# Error of the equilibrium silicon content of a Si–H–Cl gas

## Premises and notation

A gas containing silicon, hydrogen and chlorine stands in equilibrium with solid silicon. The quantity sought is the change of its calculated silicon content when the free energies used in the calculation are slightly wrong. The derivation rests on five premises.

1. **Equilibrium.** The temperature $T$ is uniform and fixed, all reactions are at equilibrium, and pure solid silicon remains present. The chemical potential of the solid is taken equal to its standard molar Gibbs energy $g_\mathrm{Si}$.
2. **Ideal gas.** A gas species with standard molar Gibbs energy $g$ and partial pressure $p$ has the chemical potential $g+RT\ln p$, where $R$ is the gas constant. Every pressure is divided by the standard pressure of 1 atm, so it is a pure number.
3. **Species.** The gas consists of H₂, HCl and silicon species $\mathrm{SiH}_{m_i}\mathrm{Cl}_{n_i}$, labelled by $i$ or $k$. Each of these has one silicon atom, and $m_i$ and $n_i$ lie between 0 and 4. At least one of them contains chlorine.
4. **Excess hydrogen and fixed chlorine.** The hydrogen pressure $p_{\mathrm{H_2}}$ and the total chlorine pressure $P_\mathrm{Cl}$, defined below, are held fixed. Step 9 connects this premise with a closed system at fixed total pressure.
5. **Small errors.** An error $\delta g$ is the value used minus the true value, and the same sign convention holds for each calculated quantity. Results are taken to first order in $\delta g/RT$.

Write $x=p_\mathrm{HCl}$. In an ideal gas a partial pressure is proportional to the number of molecules per volume, so silicon and chlorine atoms are counted by

$$P_\mathrm{Si}=\sum_k p_k,\qquad P_\mathrm{Cl}=x+\sum_k n_kp_k. \tag{1}$$

The sums run over the silicon species. We call $P_\mathrm{Si}$ the gas silicon pressure, and we seek its error $\delta P_\mathrm{Si}$.

## Step 1. Express each species through HCl and H₂

> **Predict.** Form $\mathrm{SiH}_{m_i}\mathrm{Cl}_{n_i}$ from solid silicon, HCl and H₂. With what power of $x$ does its pressure grow?

The chlorine has to come from $n_i$ molecules of HCl. These bring $n_i$ hydrogen atoms, and H₂ supplies or removes the difference from $m_i$:

$$\mathrm{Si(s)}+n_i\,\mathrm{HCl}+\nu_i\,\mathrm{H_2}\rightleftharpoons \mathrm{SiH}_{m_i}\mathrm{Cl}_{n_i},\qquad \nu_i=\frac{m_i-n_i}{2}.$$

A negative $\nu_i$ means that hydrogen is released. At equilibrium the chemical potentials of the two sides are equal, which by premises 1 and 2 reads

$$g_i+RT\ln p_i=g_\mathrm{Si}+n_i\,(g_\mathrm{HCl}+RT\ln x)+\nu_i\,(g_{\mathrm{H_2}}+RT\ln p_{\mathrm{H_2}}).$$

Collect the standard terms in $\Delta G_i=g_i-g_\mathrm{Si}-n_ig_\mathrm{HCl}-\nu_ig_{\mathrm{H_2}}$, divide by $RT$ and exponentiate:

$$p_i=K_i\,x^{n_i}\,p_{\mathrm{H_2}}^{\nu_i},\qquad K_i=\exp\!\left(-\frac{\Delta G_i}{RT}\right). \tag{2}$$

The power of $x$ is the number of chlorine atoms in the molecule. Any reaction among the listed species is a combination of these formation reactions, so it adds no further condition.

## Step 2. Let the chlorine balance fix the HCl pressure

> **Predict.** With $p_{\mathrm{H_2}}$ given, equation (2) leaves one unknown, $x$. Can the chlorine balance have more than one positive solution?

Insert (2) into the second of equations (1):

$$P_\mathrm{Cl}=x+\sum_k n_kK_k\,p_{\mathrm{H_2}}^{\nu_k}\,x^{n_k}. \tag{3}$$

The right side vanishes at $x=0$, increases strictly with $x$ and grows without bound. It therefore takes each positive value once, and the equilibrium is unique.

Two derivatives describe the neighbourhood of this solution. Equation (2) gives $\partial p_k/\partial\ln x=n_kp_k$ at fixed constants $K_k$, and hence

$$N\equiv\frac{\partial P_\mathrm{Si}}{\partial\ln x}=\sum_k n_kp_k,\qquad D\equiv\frac{\partial P_\mathrm{Cl}}{\partial\ln x}=x+\sum_k n_k^2p_k. \tag{4}$$

Thus $N$ is also the chlorine bound to silicon, $N=P_\mathrm{Cl}-x$. In $D$ one factor $n_k$ counts the chlorine atoms of a molecule, and the other comes from the power of $x$ in its pressure. Since $D>0$, the implicit function theorem makes $x$ a smooth function of the constants $K_k$. A first-order expansion in the errors is then legitimate, and its remainder is of second order.

## Step 3. Put the errors into the constants

> **Predict.** The free energy of one species is entered too high. Does its pressure rise or fall if $x$ is held still, and by what fraction?

Define the reduced error of a formation reaction as

$$\varepsilon_i=\frac{\delta\Delta G_i}{RT}=\frac{\delta g_i-\delta g_\mathrm{Si}-n_i\,\delta g_\mathrm{HCl}-\nu_i\,\delta g_{\mathrm{H_2}}}{RT}. \tag{5}$$

If the data for the solid, HCl and H₂ are correct, this is $\varepsilon_i=\delta g_i/RT$. By (2), $\delta\ln K_i=-\varepsilon_i$. Take the logarithm of the pressure in (2) and vary it at fixed $p_{\mathrm{H_2}}$:

$$\delta\ln p_i=-\varepsilon_i+n_i\,\delta\ln x. \tag{6}$$

At fixed $x$, a free energy that is too high lowers the pressure of that species by the fraction $\varepsilon_i$. Summing over species gives the *direct* shift of the silicon pressure, $-\sum_ip_i\varepsilon_i$. This cannot be the whole answer, because at fixed $x$ the chlorine total would change by $-\sum_in_ip_i\varepsilon_i$, against premise 4.

## Step 4. Restore the chlorine balance

> **Predict.** A chlorine-bearing species has been made less stable and gives up some of its chlorine. Which way does $x$ move?

Vary $P_\mathrm{Cl}$ in (1) and set the variation to zero. With $\delta x=x\,\delta\ln x$ and $\delta p_k=p_k\,\delta\ln p_k$ from (6),

$$0=x\,\delta\ln x+\sum_kn_kp_k\,(-\varepsilon_k+n_k\,\delta\ln x).$$

The coefficients of $\delta\ln x$ add up to $D$, so

$$\delta\ln x=\frac{1}{D}\sum_kn_kp_k\,\varepsilon_k. \tag{7}$$

A positive error in a chlorine-bearing species raises the HCl pressure. Through (6) it then raises the pressure of every other chlorine-bearing species.

For a single error $\varepsilon_j$, equations (6) and (7) give the change of the affected species itself:

$$\delta\ln p_j=-\varepsilon_j\left(1-\frac{n_j^2p_j}{D}\right).$$

The bracket is positive, because $D$ contains $n_j^2p_j$ together with the positive term $x$. The species with the positive error therefore loses pressure, while the others gain or stay unchanged. The error $\delta P_\mathrm{Si}$ is the sum of these pressure changes.

## Step 5. Add up the silicon

> **Predict.** Combine (6) and (7). By what factor is the direct shift $-p_i\varepsilon_i$ of each species multiplied?

Multiply (6) by $p_i$ and sum, using the definition of $N$:

$$\delta P_\mathrm{Si}=-\sum_ip_i\varepsilon_i+N\,\delta\ln x.$$

Insert (7) and rename its summation index:

$$\delta P_\mathrm{Si}=-\sum_ip_i\varepsilon_i+\frac{N}{D}\sum_in_ip_i\varepsilon_i=-\sum_ip_i\,\varepsilon_i\,f_i,\qquad f_i=1-\frac{n_iN}{D}. \tag{8}$$

With correct data for the solid, HCl and H₂, the result under premises 1 to 5 is

$$\boxed{\;\delta P_\mathrm{Si}=-\sum_ip_i\,\frac{\delta g_i}{RT}\left[1-\frac{n_iN}{p_\mathrm{HCl}+\sum_kn_k^2p_k}\right],\qquad N=\sum_kn_kp_k.\;}$$

All pressures on the right belong to the unperturbed equilibrium, so one solution of (3) gives the sensitivity to every species. The contribution of a species is the product of its pressure, its reduced error and the factor $f_i$, which expresses chlorine conservation.

## Step 6. Decide between damping and reversal

> **Predict.** Can making a silicon species less stable *increase* the silicon content of the gas? If so, is this easier for SiCl₂ or for SiCl₄?

Suppose a little chlorine is added at fixed constants $K_k$. By (4), $dP_\mathrm{Si}=N\,d\ln x$ and $dP_\mathrm{Cl}=D\,d\ln x$. The gas thus needs

$$n^*=\frac{dP_\mathrm{Cl}}{dP_\mathrm{Si}}=\frac{D}{N}$$

additional chlorine atoms to take up one more silicon atom, and

$$f_i=1-\frac{n_i}{n^*}. \tag{9}$$

The two terms describe an exchange. Removing one molecule of species $i$ takes one silicon atom out of the gas and frees $n_i$ chlorine atoms. Shared among all species, these draw $n_i/n^*$ silicon atoms back out of the solid. Four cases follow.

| Chlorine number | Factor | Effect on the direct shift |
|---|---|---|
| $n_i=0$ | $f_i=1$ | unchanged |
| $0<n_i<n^*$ | $0<f_i<1$ | damped |
| $n_i=n^*$ | $f_i=0$ | cancelled to first order |
| $n_i>n^*$ | $f_i<0$ | reversed |

To see which case holds, multiply $f_i$ by $D$ and use (4):

$$Df_i=x+\sum_kn_k\,(n_k-n_i)\,p_k.$$

Let $q_n$ be the summed pressure of the silicon species with $n$ chlorine atoms. For SiCl₂ and SiCl₄ the sum becomes

$$Df_{\mathrm{SiCl_2}}=x-q_1+3q_3+8q_4,\qquad Df_{\mathrm{SiCl_4}}=x-3q_1-4q_2-3q_3. \tag{10}$$

Reversal for SiCl₂ requires $q_1>x+3q_3+8q_4$, so the monochloro species would have to exceed HCl in pressure. Reversal for SiCl₄ requires $3q_1+4q_2+3q_3>x$. This is the weaker condition, since by (9) the factor falls as $n_i$ rises.

A bound follows as well. Let $n_\mathrm{min}$ be the smallest nonzero chlorine number among the silicon species. Then $\sum_kn_k^2p_k\ge n_\mathrm{min}N$, and adding $x>0$ gives $n^*>n_\mathrm{min}$. The error of the least chlorinated of the chlorine-bearing silicon species is therefore damped and cannot be reversed. If $n_\mathrm{min}=2$, then $n^*>2$ and $n_i\le4$ give $f_i>-1$, so even a reversed shift is smaller in magnitude than the direct one.

## Step 7. Check against a case with a closed solution

> **Predict.** Let SiCl₂ be the single silicon species. What happens to its factor when it holds nearly all the chlorine?

Write $p=\kappa x^2$ for its pressure, with $\kappa=K/p_{\mathrm{H_2}}$. The balance (3) is the quadratic $x+2\kappa x^2=P_\mathrm{Cl}$. With $W=\sqrt{1+8\kappa P_\mathrm{Cl}}$, its positive root gives

$$x=\frac{W-1}{4\kappa}=\frac{2P_\mathrm{Cl}}{W+1},\qquad p=\frac{P_\mathrm{Cl}-x}{2}=\frac{P_\mathrm{Cl}}{2}\,\frac{W-1}{W+1}.$$

Differentiate by the chain rule:

$$\frac{d\ln p}{d\ln\kappa}=\frac{d\ln p}{dW}\,\frac{dW}{d\ln\kappa}=\frac{2}{W^2-1}\cdot\frac{W^2-1}{2W}=\frac1W.$$

Since $\delta\ln\kappa=-\varepsilon$, the shift is $-p\varepsilon/W$. Equation (8), with $N=2p$ and $D=x+4p$, gives

$$f=1-\frac{4p}{x+4p}=\frac{1}{1+4\kappa x}=\frac1W,$$

in agreement. For $\kappa P_\mathrm{Cl}\to0$ the chlorine stays in HCl and $f\to1$. For $\kappa P_\mathrm{Cl}\to\infty$ the pressure tends to $P_\mathrm{Cl}/2$ and $f\to0$, because the chlorine supply then sets the silicon content regardless of the free energy.

## Step 8. Treat errors shared by several species

> **Predict.** All silicon species carry the same error $\varepsilon$. Can the reversed contributions outweigh the damped ones?

Equation (8) with $\varepsilon_i=\varepsilon$ gives

$$\delta P_\mathrm{Si}=-\varepsilon\left(P_\mathrm{Si}-\frac{N^2}{D}\right).$$

The Cauchy–Schwarz inequality, applied to the sequences $\sqrt{p_k}$ and $n_k\sqrt{p_k}$, states that $N^2\le P_\mathrm{Si}\,(D-x)$. The bracket is therefore at least $P_\mathrm{Si}\,x/D$, which is positive, and it is less than $P_\mathrm{Si}$. A common error is damped and keeps its sign. By (5), an error in the solid is of this kind, with $\varepsilon=-\delta g_\mathrm{Si}/RT$.

An error in HCl enters (5) as $\varepsilon_i=-n_i\,\delta g_\mathrm{HCl}/RT$. The sum needed in (8) is

$$\sum_in_ip_if_i=N-\frac{N}{D}\,(D-x)=\frac{Nx}{D},$$

so that

$$\delta P_\mathrm{Si}=\frac{Nx}{D}\,\frac{\delta g_\mathrm{HCl}}{RT}.$$

Making HCl less stable moves chlorine into the silicon species and raises the silicon content.

## Step 9. Connect premise 4 with a closed system

> **Predict.** In a closed system at fixed total pressure $P$, the conserved quantity is the atomic ratio $r$ of chlorine to hydrogen. Why does excess H₂ make $p_{\mathrm{H_2}}$ and $P_\mathrm{Cl}$ act as constants?

The solid takes up neither hydrogen nor chlorine, so the two constraints are

$$P=p_{\mathrm{H_2}}+x+P_\mathrm{Si},\qquad P_\mathrm{Cl}=r\left(2p_{\mathrm{H_2}}+x+\sum_km_kp_k\right). \tag{11}$$

Vary both, and use the first to eliminate $\delta p_{\mathrm{H_2}}$ from the second:

$$\delta p_{\mathrm{H_2}}=-\delta x-\delta P_\mathrm{Si},\qquad \delta P_\mathrm{Cl}=r\left[-\delta x+\sum_k(m_k-2)\,\delta p_k\right].$$

These variations add $\nu_i\,\delta\ln p_{\mathrm{H_2}}$ to (6) and, through the chlorine balance, $\left(\delta P_\mathrm{Cl}-\delta\ln p_{\mathrm{H_2}}\sum_kn_k\nu_kp_k\right)/D$ to (7). Let $L$ be the largest of $|\delta\ln x|$ and the $|\delta\ln p_k|$, and suppose that each silicon species contains chlorine, so that $x+P_\mathrm{Si}\le D$. Since $|m_k-2|\le2$, the triangle inequality gives

$$|\delta\ln p_{\mathrm{H_2}}|\le\frac{x+P_\mathrm{Si}}{p_{\mathrm{H_2}}}\,L,\qquad \frac{|\delta P_\mathrm{Cl}|}{D}\le2rL.$$

Moreover $|\nu_k|\le2$, so $|\sum_kn_k\nu_kp_k|\le2N\le2D$. Relative to $L$, all the added terms therefore vanish as the gas is diluted in hydrogen. Premise 4 is this limit of the closed system.

## Numerical illustration: an error in SiCl₂

Take a temperature of 1200 °C, a total pressure of 1 atm and a feed of SiCl₄ in H₂ with $r$ = 0.06. The model gas contains four silicon species. Their equilibrium constants in the table are assumed round values that serve as the true ones, so all results below belong to this model. The free energy of SiCl₂ is then entered too high by 5 kJ/mol. With $RT$ = 12.25 kJ/mol, the reduced error is $\varepsilon$ = 0.408.

**Unperturbed state.** Solving (2) and (11) gives $p_{\mathrm{H_2}}$ = 0.918, $x$ = 0.0608 and the pressures in the table. From (1) and (4), $P_\mathrm{Cl}$ = 0.114, $P_\mathrm{Si}$ = 0.0214, $N$ = 0.0535 and $D$ = 0.203. Hence $n^*$ = 3.79, and (9) gives the factors.

| Species | $n_i$ | $\nu_i$ | Assumed $K_i$ | $p_i$ (atm) | $f_i$ |
|---|---|---|---|---|---|
| SiCl₂ | 2 | −1 | 3 | 0.0121 | 0.473 |
| SiH₂Cl₂ | 2 | 0 | 0.1 | 3.70 × 10⁻⁴ | 0.473 |
| SiHCl₃ | 3 | −1 | 30 | 0.00735 | 0.209 |
| SiCl₄ | 4 | −2 | 100 | 0.00162 | −0.055 |

Because $n^*$ lies between 3 and 4, an error in SiCl₄ would be reversed, while errors in the other three species are damped.

The factor $f_i$ of each species is plotted against the chlorine-to-hydrogen ratio $r$, with the assumed constants $K_i$ and the total pressure of 1 atm held fixed. At small $r$ most of the chlorine stays in HCl and the damping is weak, but the factors fall as more of it is bound to silicon. In the range shown only the factor of SiCl₄ changes sign, and it does so just below the value $r$ = 0.06 used in the table.

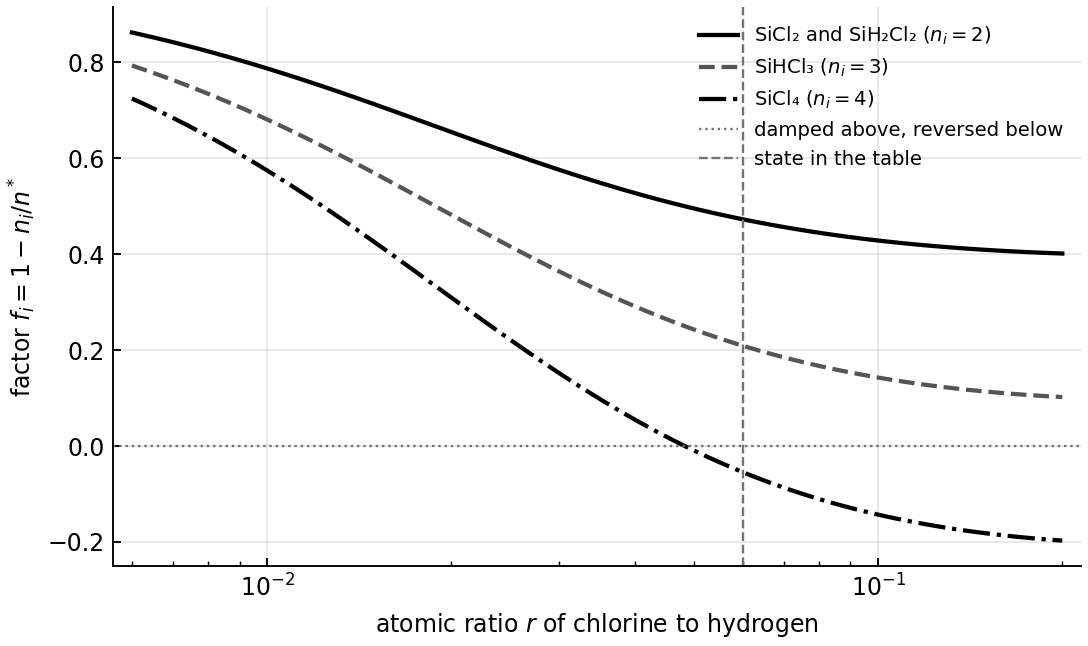

> **Predict.** Use the table to estimate the shift of $P_\mathrm{Si}$. How much of the direct shift survives, and where does the freed chlorine go?

**First-order shift.** The direct shift is $-p_{\mathrm{SiCl_2}}\varepsilon$ = −0.00493 atm. Equation (7) gives $\delta\ln x$ = 0.0487, so HCl gains 0.00296 atm. By (6), SiCl₂ changes by −0.00376 atm, while SiH₂Cl₂, SiHCl₃ and SiCl₄ gain 3.60 × 10⁻⁵, 0.00107 and 3.16 × 10⁻⁴ atm. The four silicon terms add up to the value from (8),

$\delta P_\mathrm{Si}=-p_{\mathrm{SiCl_2}}\,\varepsilon\,f_{\mathrm{SiCl_2}}$ = −0.00233 atm.

About half of the direct shift survives. The silicon content comes out too low by 10.9 %, against 23.0 % for the direct shift alone.

**Test of premises 5 and 4.** Multiply the constant of SiCl₂ by $e^{-\varepsilon}$ and solve (3) again without linearising. The shift is −0.00206 atm, and for an error of the opposite sign it is +0.00260 atm. The first-order magnitude lies between these two magnitudes. Solving the closed system (11) with the positive error gives −0.00202 atm, which differs from the unlinearised shift under premise 4 by 2.0 %.

**Consequence for the deposit.** The feed brings one silicon atom for every four chlorine atoms, and the chlorine stays in the gas. The fraction of the fed silicon that is deposited at equilibrium is therefore $\eta=1-4P_\mathrm{Si}/P_\mathrm{Cl}$, with the error $\delta\eta=-4\,\delta P_\mathrm{Si}/P_\mathrm{Cl}$ at fixed chlorine. In the model $\eta$ = 0.250, and to first order the error of 5 kJ/mol in SiCl₂ raises it by 0.082, which is 33 % of its value.